# Does the field keep rising as a gap closes?

In a filamentary memristor, a metal tip grows towards an electrode across a thin insulator. Here 2 V is applied to the gap through a series resistor $R$. The curves come from a simple model: the gap's resistance falls exponentially as the gap $g$ shrinks, and the gap voltage $V$ has settled at each $g$. The black dots mark SET, where the gap resistance equals $R$.

**1. Many people expect the field $E=V/g$ to grow until the tip touches, since $g$ is shrinking. Does the blue curve in panel (b) do this?**

Only at first. Follow it from right to left, the way the gap closes: it climbs to a crest, then descends, and at the left edge it lies far below its value at 2 nm. The supply is fixed at 2 V, but the gap voltage is not. As the gap conducts better, more of the 2 V drops across the resistor.

This matters for the motion, because the field drives the ions that build the tip. Up to the crest, closing speeds up further closing. Beyond it, closing slows itself down.

**2. Does the resistor have to take half the voltage before the field turns?**

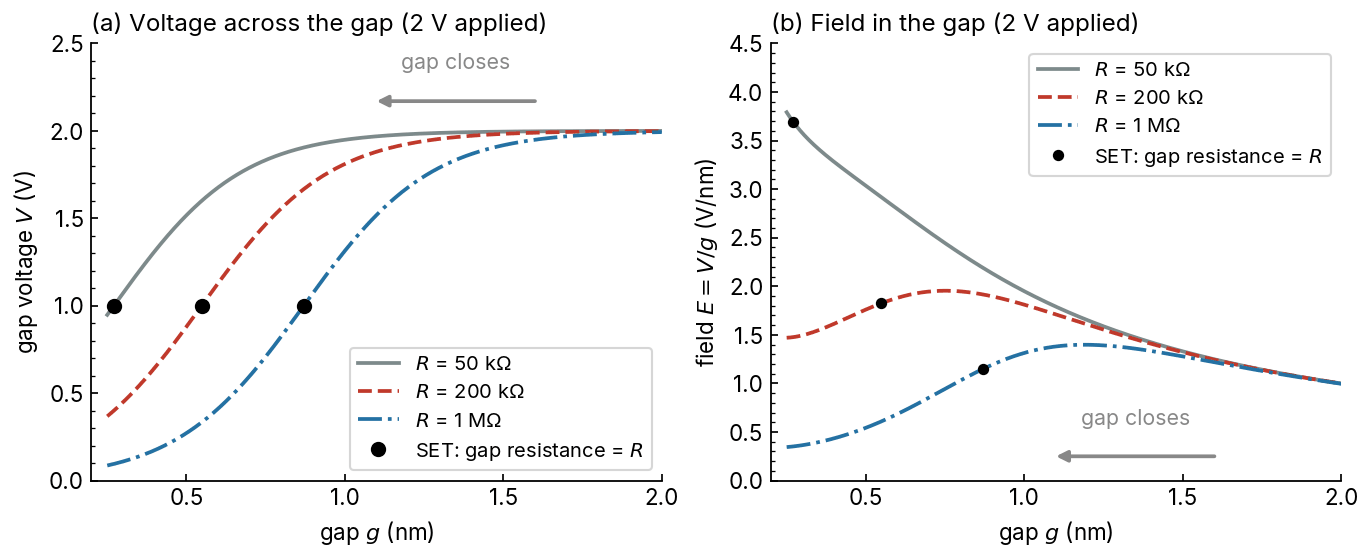

No. The blue crest lies near $g=1.2$ nm, at about 1.4 V/nm, so the gap voltage there is

$$V=Eg\approx1.4\times1.2\approx1.7\ \text{V}.$$

Panel (a) confirms this at the same gap. The resistor holds only about 0.3 V, yet the field has stopped rising. The SET dot, where the voltage is shared equally, comes later, well down the slope.

What counts is which quantity shrinks by the larger percentage. Between 1.0 and 0.8 nm the gap loses 20% of its width. On the blue curve in (a), the voltage drops from about 1.3 to 0.8 V, nearly 40%. The voltage wins, so the field falls.

**3. How quickly does the gap's resistance fall? Use only the dots.**

At each dot the gap resistance equals that curve's $R$. Going from the blue dot to the red one therefore means closing the gap until its resistance is five times smaller. The dots are about 0.32 nm apart. If the resistance varies as $e^{g/\ell}$, where $\ell$ is the decay length, then

$$\ell\approx\frac{0.32\ \text{nm}}{\ln5}\approx0.20\ \text{nm}.$$

The grey and red dots offer a check: their resistances differ by a factor of 4, so they should be $0.20\ln4\approx0.28$ nm apart.

**4. At every dot the gap has lost half the applied voltage. Why, then, is the field still rising leftwards at one of them?**

Close the gap by a small amount $\delta$ from SET. Its resistance falls by the fraction $\delta/\ell$. In a divider with two equal resistances, a small fractional change in one changes its voltage by half that fraction, so $V$ falls by $\delta/2\ell$. Meanwhile $g$ shrinks by the fraction $\delta/g$. The field falls on closing only if

$$\frac{1}{2\ell}>\frac1g,\qquad\text{that is,}\qquad g>2\ell\approx0.4\ \text{nm}.$$

Draw a vertical line at 0.4 nm in panel (b). Two dots lie to its right, on slopes where closing weakens the field. The third lies to its left, where the same percentage loss of width takes a smaller step, and the shrinking width still wins.

So equal sharing of the voltage does not by itself tell you whether the resistor has tamed the field; the width at which it happens matters too. With the smallest $R$, the field rises all the way across the plotted range.

That steep grey rise belongs to the model, which leaves out dielectric breakdown and treats the gap's conductance as independent of voltage, a poor approximation for tunnelling at up to 2 V. It also lets the gap shrink smoothly, although a real tip grows atom by atom.